**The claim and its conventions.** A charge-controlled memristor obeys $v=M(q)\,i$ with $\dot q=i$. Here its resistance is linear in the charge,

$$M(q)=M_0+a\,q,\qquad M_0>0,\quad a\neq 0,$$

and a source imposes $i=I_0\sin\omega t$ with $I_0>0$, $\omega>0$ and $q=0$ at $t=0$. The loop is drawn with $i$ on the horizontal axis and $v$ on the vertical axis, and $\theta=\omega t$ is the phase. The claim has two parts. Each of the two lobes encloses the area

$$A=\frac{2|a|I_0^3}{3\omega},$$

and at fixed $I_0$ the loop tends to the segment $v=M_0 i$, $|i|\le I_0$, as $\omega\to\infty$. The comments below supply the steps between premises and claim.

---

**Comment 1, on the charge: it does not swing about zero.** Integrating the current from $t=0$ gives

$$q=\int_0^{t}I_0\sin\omega t'\,dt'=\frac{I_0}{\omega}\,(1-\cos\theta).$$

The charge runs between $0$ and $2I_0/\omega$, and its mean over a period is $I_0/\omega$. The constant term comes from the lower limit of the integral. The voltage is therefore

$$v=\Big[M_0+\frac{aI_0}{\omega}(1-\cos\theta)\Big]I_0\sin\theta .$$

Both $q$ and $i$ have period $2\pi$ in $\theta$, so the curve closes after one period, from the first cycle on.

The linear law is needed on the interval $0\le q\le 2I_0/\omega$. A linear function takes its smallest value at an end of its interval, so $M$ stays positive during the whole cycle if $M_0+2aI_0/\omega>0$. For $a>0$ this holds at every frequency. For $a<0$ it requires $\omega>2|a|I_0/M_0$. The area formula itself does not use this condition; the condition makes the element dissipative at each instant with $i\neq0$, since then $vi=Mi^2>0$.

---

**Comment 2, on "pinched": why the curve crosses itself at the origin.** When $i=0$, the finite factor $M$ gives $v=0$. This happens at $\theta=0$ and at $\theta=\pi$, so the curve passes through the origin twice per period. The slope there follows from

$$\frac{dv}{di}=M+a\,i\,\frac{dq/d\theta}{di/d\theta}=M+\frac{a\,i}{\omega}\tan\theta .$$

The last term vanishes at both passages. The slopes are thus $M_0$ at $\theta=0$ and $M_0+2aI_0/\omega$ at $\theta=\pi$. They differ because $a\neq0$, so the two passages cross at an angle.

---

**Comment 3, on "each lobe": why a half period bounds a region.** An integral along a path equals an enclosed area, up to sign, if the path is closed and does not cross itself. This has to be shown for $0\le\theta\le\pi$.

Take a current $i=I_0u$ with $0<u<1$. It occurs twice in this half period, at a phase $\theta$ in $(0,\pi/2)$ and at $\pi-\theta$. The charge is larger at the second occurrence, and the voltages differ by

$$v(\pi-\theta)-v(\theta)=\frac{aI_0^2}{\omega}\sin\theta\,\big[(1+\cos\theta)-(1-\cos\theta)\big]=\frac{2aI_0^2}{\omega}\sin\theta\cos\theta .$$

With $\sin\theta=u$ and $\cos\theta=\sqrt{1-u^2}$, the vertical gap between the branches is

$$g(u)=\frac{2|a|I_0^2}{\omega}\,u\sqrt{1-u^2}.$$

It is positive for $0<u<1$ and zero at $u=0$ and $u=1$. The outgoing and returning branches therefore meet at the origin and at the current maximum, and nowhere between. They bound one region.

The second half period needs no new calculation. Replacing $\theta$ by $2\pi-\theta$ leaves $q$ unchanged and reverses the signs of $i$ and $v$. The second lobe is the first one reflected through the origin, with the same area. One lobe lies at $i\ge0$, the other at $i\le0$, and they share the origin.

---

**Comment 4, on the area: the integral in full.** Multiply the gap by $di=I_0\,du$ and integrate over the lobe:

$$A=\int_0^1 g(u)\,I_0\,du=\frac{2|a|I_0^3}{\omega}\int_0^1u\sqrt{1-u^2}\,du .$$

The substitution $s=1-u^2$, $ds=-2u\,du$, gives

$$\int_0^1u\sqrt{1-u^2}\,du=\frac12\int_0^1\sqrt{s}\,ds=\frac13 ,$$

and hence

$$A=\frac{2|a|I_0^3}{3\omega}.$$

This is the first part of the claim. No expansion in $a$ or in $1/\omega$ was made, so the formula holds for every $\omega>0$ for which the linear law covers the charge interval.

---

**Comment 5, on signs: why the integral over a full period gives zero.** The same area can be found from the line integral of $v\,di$, with $di=I_0\cos\theta\,d\theta$. Over the first half period,

$$\int_0^{\pi}v\,\frac{di}{d\theta}\,d\theta=\Big(M_0+\frac{aI_0}{\omega}\Big)I_0^2\int_0^\pi\sin\theta\cos\theta\,d\theta-\frac{aI_0^3}{\omega}\int_0^\pi\sin\theta\cos^2\theta\,d\theta .$$

The first integral on the right is zero. The second is $\big[-\tfrac13\cos^3\theta\big]_0^\pi=\tfrac23$. The result is $-2aI_0^3/(3\omega)$, whose modulus is $A$.

Over $\pi\le\theta\le2\pi$ the corresponding integrals are $0$ and $-\tfrac23$, so the result is $+2aI_0^3/(3\omega)$. The two lobes are traversed in opposite senses. For $a>0$ the first runs counterclockwise: the current rises along the lower branch and falls along the upper one. The second runs clockwise. For $a<0$ both senses are reversed.

The signed areas cancel over a period. The total enclosed area is the sum of the moduli, $4|a|I_0^3/(3\omega)$.

---

**Comment 6, on the powers: where $I_0^3$ and $1/\omega$ come from.** Write $v\,di=M\,d(i^2/2)$ and integrate by parts over an interval at whose ends the current is zero. The boundary term $Mi^2/2$ vanishes, and $dM=a\,dq=a\,i\,dt$. This leaves

$$\int v\,di=-\frac12\int i^2\,dM=-\frac a2\int i^3\,dt .$$

Two powers of the current come from $i^2$. The third comes from the charge that moves the state. If a waveform of fixed shape is written $i=I_0\,h(\omega t)$, then $dt=d\theta/\omega$ and the integral scales as $I_0^3/\omega$. For the sine,

$$\int_0^{\pi/\omega}\sin^3\omega t\,dt=\frac1\omega\int_0^\pi(1-\cos^2\theta)\sin\theta\,d\theta=\frac{4}{3\omega},$$

which reproduces $-2aI_0^3/(3\omega)$. The constant $M_0$ has dropped out: a fixed resistance adds a straight line to the voltage and shears the lobe without changing its area.

The same observation settles the role of the starting charge. If $q=q_0$ at $t=0$, then $M_0$ is replaced by $M_0+aq_0$. The area is unchanged, and the limiting line acquires the slope $M_0+aq_0$.

---

**Comment 7, on "shrinks to a straight line": a vanishing area does not prove it.** A resistor with $v=M_0i+bi^3$ and $b\neq0$ retraces one curve in both directions. It encloses zero area, yet its curve is not straight. The second part of the claim therefore needs a bound on the distance from the line.

From the expression for $v$,

$$v-M_0i=\frac{aI_0^2}{\omega}\,f(\theta),\qquad f(\theta)=(1-\cos\theta)\sin\theta .$$

The derivative is

$$f'(\theta)=\cos\theta-\cos2\theta=(1-\cos\theta)(1+2\cos\theta).$$

It vanishes at $\theta=0$, where $f=0$, and at $\cos\theta=-\tfrac12$, where $|f|=\tfrac32\cdot\tfrac{\sqrt3}{2}$. Consequently

$$|v-M_0i|\le\frac{3\sqrt3}{4}\,\frac{|a|I_0^2}{\omega}$$

at every phase. At fixed $I_0$ the right side tends to zero as $\omega\to\infty$, while $i$ still sweeps the whole interval from $-I_0$ to $I_0$. The loop therefore converges uniformly to the stated segment.

---

**Comment 8, on what is held fixed: current amplitude, not charge amplitude.** Suppose that $Q=I_0/\omega$ is kept constant while the frequency rises. Then $I_0=\omega Q$ and

$$A=\frac23|a|Q^3\omega^2,$$

which grows. In scaled variables,

$$\frac{v}{M_0I_0}=\Big[1+\frac{aQ}{M_0}(1-\cos\theta)\Big]\frac{i}{I_0},$$

and this shape does not depend on frequency. The collapse at fixed $I_0$ has a direct cause: each half period moves the charge $2I_0/\omega$, so a shorter half period changes the state less.

A convenient measure of this change is the modulation depth

$$\delta=\frac{2|a|I_0}{\omega M_0},$$

the full swing of $M$ divided by $M_0$. In terms of it,

$$\frac{A}{M_0I_0^2}=\frac{\delta}{3}.$$

---

**Comment 9, on the spectrum: the lobe is a second harmonic.** Using $2\sin\theta\cos\theta=\sin2\theta$,

$$v=\Big(M_0+\frac{aI_0}{\omega}\Big)I_0\sin\theta-\frac{aI_0^2}{2\omega}\sin2\theta .$$

The first term is a straight line in the $i$-$v$ plane. The second opens the loop. With its amplitude $V_2=|a|I_0^2/(2\omega)$, the area becomes

$$A=\frac43\,I_0V_2 .$$

Thus $I_0$ and the second-harmonic voltage determine the lobe area of this model, without separate knowledge of $a$.

---

**Comment 10, on units: the area is not the energy lost per cycle.** The product $v\,di$ has the unit of power. The energy dissipated in the first half period is

$$W=\int_0^{\pi/\omega}v\,i\,dt=\frac{\pi I_0^2}{2\omega}\Big(M_0+\frac{aI_0}{\omega}\Big),$$

because $\int_0^\pi\sin^2\theta\,d\theta=\pi/2$ and $\int_0^\pi\sin^2\theta\cos\theta\,d\theta=0$. Division by the duration $\pi/\omega$ gives the mean power $\tfrac12I_0^2(M_0+aI_0/\omega)$. As $\omega\to\infty$ at fixed $I_0$, it tends to $\tfrac12M_0I_0^2$, while $A$ tends to zero. A collapsed loop still belongs to a dissipating resistor.

---

**Comment 11, with numbers: a model SrTiO₃ cell at 1 kHz.** The cell is represented by the linear law with an assumed initial resistance $M_0$ = 10 kΩ and an assumed slope $a$ = −15 Ω/nC, so positive charge lowers the resistance. The imposed current amplitude is $I_0$ = 0.1 mA. The results below belong to this model.

The angular frequency is $\omega=2\pi f$ = 6280 s⁻¹. During the positive half period the charge rises from zero to $2I_0/\omega$ = 31.8 nC, and the resistance falls from $M_0$ to 9.52 kΩ. It stays positive, as Comment 1 requires for a dissipative element. The modulation depth is $\delta$ = 4.77 %, less than a tenth, which is the sense in which the modulation is weak here.

Each lobe has the area

$$A=\frac{2|a|I_0^3}{3\omega},$$

which evaluates to 1.59 µW, or µV·A in the units of the axes. Relative to $M_0I_0^2$ this is 1.59 %, one third of $\delta$. The second-harmonic voltage amplitude is $V_2$ = 11.9 mV.

At 10 kHz, with the same $M_0$, $a$ and $I_0$, the lobe area is 0.159 µW. The largest departure from the line $v=M_0i$ falls from 31.0 mV to 3.10 mV. Both quantities decrease by the factor 10, the ratio of the two frequencies.

The departure $v-M_0i$ at 1 kHz is compared with that at 10 kHz over one period of the phase, with $a$ = −15 Ω/nC and $I_0$ = 0.1 mA held fixed. Both curves have their extremes at the same phases, where $\cos\theta=-\tfrac12$, and the one at the higher frequency stays closer to zero throughout the cycle, apart from the phases at which both vanish.

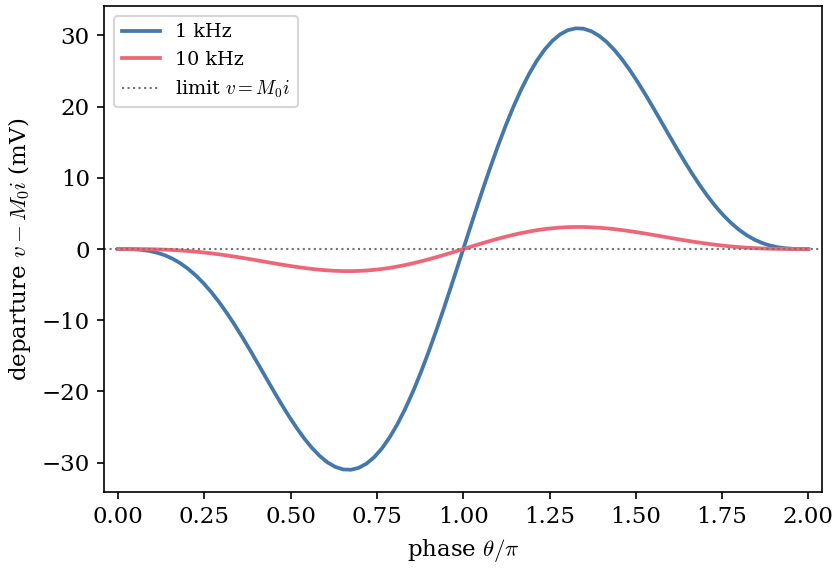

